Reading a double barrier from its transmission: sign pattern, couplings, well width

1. Problem

A one-dimensional double barrier lies between two single-channel leads, L and R. There is no magnetic field and transport is coherent. The readings below were made for this exercise and rounded as data are; ± denotes one standard error, and the errors are independent.

Peak energies: 41.2, 61.1 and 81.2 meV, each ± 0.1 meV
Transmission at the peaks: Tp = 0.82 ± 0.01
Transmission midway between peaks: Tv = 0.062 ± 0.002
Advance of arg t from a peak to the next, modulo 2π: 3.12 ± 0.04 rad
Advance of arg t from a peak to a quarter spacing above it: 1.30 ± 0.02 rad (error of placement included)
Reflection amplitude on side L: opposite signs at peak and midpoint

Find the sign pattern of the level couplings, the level spacing Δ, the partial widths Γ_L and Γ_R, the transmission of each barrier and the well width w. The velocity in the well is assumed to be v = 2 × 10⁵ m/s, without error.

2. Zeros and signs

Convention: time factor exp(−iEt/ħ), and

S = (1 − iK)(1 + iK)⁻¹, K_ab(E) = Σ_n γ_an γ_bn/(E − e_n), a, b = L, R.

Time reversal allows real γ_an. The partial widths are Γ_an = 2γ_an². Inverting the 2×2 matrix gives

t = S_RL = −2i K_LR/D, D = det(1 + iK), det S = D*/D.

K is real and symmetric between levels, so its eigenvalues k are real, the factors 1 + ik do not vanish, and D ≠ 0. Hence t = 0 there exactly where K_LR = 0.

Let p_n = γ_Ln γ_Rn ≠ 0. Just above e_n, K_LR has the sign of p_n; just below e_(n+1), it has the sign of −p_(n+1). Therefore, counting multiplicity:
• equal signs of adjacent p_n: an odd number of zeros between the levels;
• opposite signs: an even number, possibly none.

At a simple zero K_LR changes sign while D is continuous. So arg t jumps by π, and the Friedel phase θ = ½ arg det S stays continuous.

3. The double barrier

Model premises: linear dispersion in the well, energy-independent couplings, and a level ladder continued in both directions. The isolated well has standing waves cos(nπz/w), with end values 1 and (−1)ⁿ. Couplings proportional to these end values give

γ_Ln = γ_L, γ_Rn = (−1)ⁿ γ_R, Δ = πħv/w.

Counting n from the middle recorded peak changes at most the overall sign of t. Put x = π(E − e_0)/Δ and κ_a = πγ_a²/Δ = πΓ_a/(2Δ), with 0 < κ_a < 1. The sums, taken symmetrically about n = 0, are

Σ 1/(x − nπ) = cot x, Σ (−1)ⁿ/(x − nπ) = 1/sin x.

Thus K_aa = κ_a cot x and K_LR = √(κ_L κ_R)/sin x, which has no zero. With P = κ_L κ_R and Q = κ_L + κ_R,

t = −2i√P / [(1 + P) sin x + iQ cos x],
|t|² = 4P / [(1 + P)² sin²x + Q² cos²x].

This is the multiple-reflection formula

|t|² = T_L T_R/|1 − ρ_L ρ_R exp(2ix)|², ρ_a = (1 − κ_a)/(1 + κ_a), T_a = 1 − ρ_a² = 4κ_a/(1 + κ_a)².

Since (1 + P)² − Q² = (1 − κ_L²)(1 − κ_R²) > 0, peaks lie at x = nπ and minima midway:

Tp = 4P/Q², Tv = 4P/(1 + P)².

Define φ as the continuous angle with tan φ = u tan x and φ(nπ) = nπ, where u = (1 + P)/Q = √(Tp/Tv). Then arg t = φ − π and θ = φ − π/2, up to constant multiples of π. Both phases advance by π from peak to peak, without a lapse.

Comparison pattern: all p_n positive. Then K_LR = √P cot x and

t = −2i√P cos x/(sin x + iQ cos x).

This vanishes midway between levels. The lapse there cancels the continuous advance of π, so successive peaks have equal phase modulo 2π.

4. Inversion

Sign pattern. The equal-sign ladder requires Tv = 0 and a peak-to-peak phase of 0. The readings lie 31 and 78 standard errors away from these values. The phase reading agrees with π within one standard error. The alternating pattern is selected.

Couplings. Define a, b > 0 by

cosh a = 1/√Tp, cosh b = 1/√Tv.

Tp fixes the ratio of the κ's and Tv their product:

Q/(2√P) = cosh a → larger κ/smaller κ = exp(2a),
(1 + P)/(2√P) = cosh b → P = exp(−2b), using P < 1.

Hence ln κ = −b ± a. |t|² does not tell which sign belongs to L. The left reflection amplitude does:

r_L = S_LL = [(1 − P) sin x + i(κ_R − κ_L) cos x] / [(1 + P) sin x + iQ cos x].

At the midpoint r_L = (1 − P)/(1 + P) > 0; at a peak r_L = (κ_R − κ_L)/Q. Opposite signs mean κ_L > κ_R, so

κ_L = exp(−b + a) = 0.199, κ_R = exp(−b − a) = 0.0804.

Ladder. For three equally spaced levels, least squares gives

Δ = (E₃ − E₁)/2 = 20 meV, e_0 = (E₁ + E₂ + E₃)/3 = 61.2 meV.

5. How the errors carry through

Write s(·) for a standard error. To first order, differentiating cosh y = T^(−1/2) gives

dy/dT = −1/[2T√(1 − T)].

Therefore

s(a) = s(Tp)/[2Tp√(1 − Tp)] = 0.0144,
s(b) = s(Tv)/[2Tv√(1 − Tv)] = 0.0167.

Since ln κ_L = −b + a and ln κ_R = −b − a,

s(ln κ_L) = s(ln κ_R) = √[s(a)² + s(b)²] = 0.0220,
correlation = [s(b)² − s(a)²]/[s(b)² + s(a)²] = 0.15.

The factor in s(a) diverges as Tp → 1: at fixed s(Tp), the linear error of the coupling ratio then grows without bound.

For the ladder, s(Δ) = s(E)/√2 and s(e_0) = s(E)/√3. From Γ_a = 2κ_aΔ/π,

s(Γ_a)/Γ_a = √[s(ln κ_a)² + (s(Δ)/Δ)²].

From d ln T_a/d ln κ_a = ρ_a, s(T_a) = T_a ρ_a s(ln κ_a). From w = πħv/Δ, s(w)/w = s(Δ)/Δ.

6. Results for the model

Level spacing: Δ = 20.00 ± 0.07 meV
Reference level: e_0 = 61.17 ± 0.06 meV
Partial widths: Γ_L = 2.53 ± 0.06 meV, Γ_R = 1.02 ± 0.02 meV
Barrier transmissions: T_L = 0.554 ± 0.008, T_R = 0.276 ± 0.005
Well width, for the assumed v: w = 20.68 ± 0.07 nm

7. Checks with unused information

Equal spacing. E₁ − 2E₂ + E₃ = 0.20 meV. Its standard error is √6 s(E) = 0.24 meV, so the readings agree with zero within one standard error.

Quarter-spacing phase. At x = π/4 the model gives φ = arctan √(Tp/Tv) = 1.302 rad. With u = √(Tp/Tv),

s(φ) = u/[2(1 + u²)] · √[(s(Tp)/Tp)² + (s(Tv)/Tv)²] = 0.004 rad.

The reading 1.30 ± 0.02 rad agrees within one combined standard error. This phase was not used to find the couplings, so it tests the transmission readings and the alternating ladder together.

The phases of the two sign patterns rise almost together from a peak to the midpoint; there the equal-sign phase drops by π, while the alternating one climbs on. Plotted is the advance of arg t from the peak at e_0 against (E − e_0)/Δ, with κ_L = 0.199 and κ_R = 0.0804 for both patterns. Both curves pass close to the quarter-spacing reading, but only the alternating one meets the peak-to-peak reading.

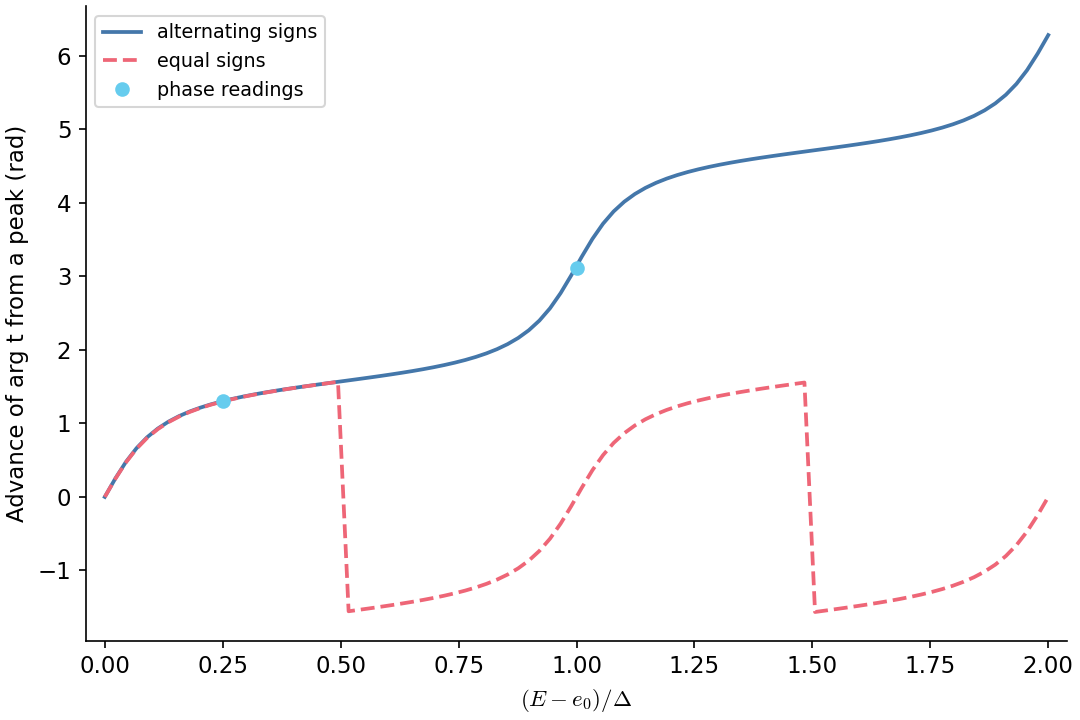

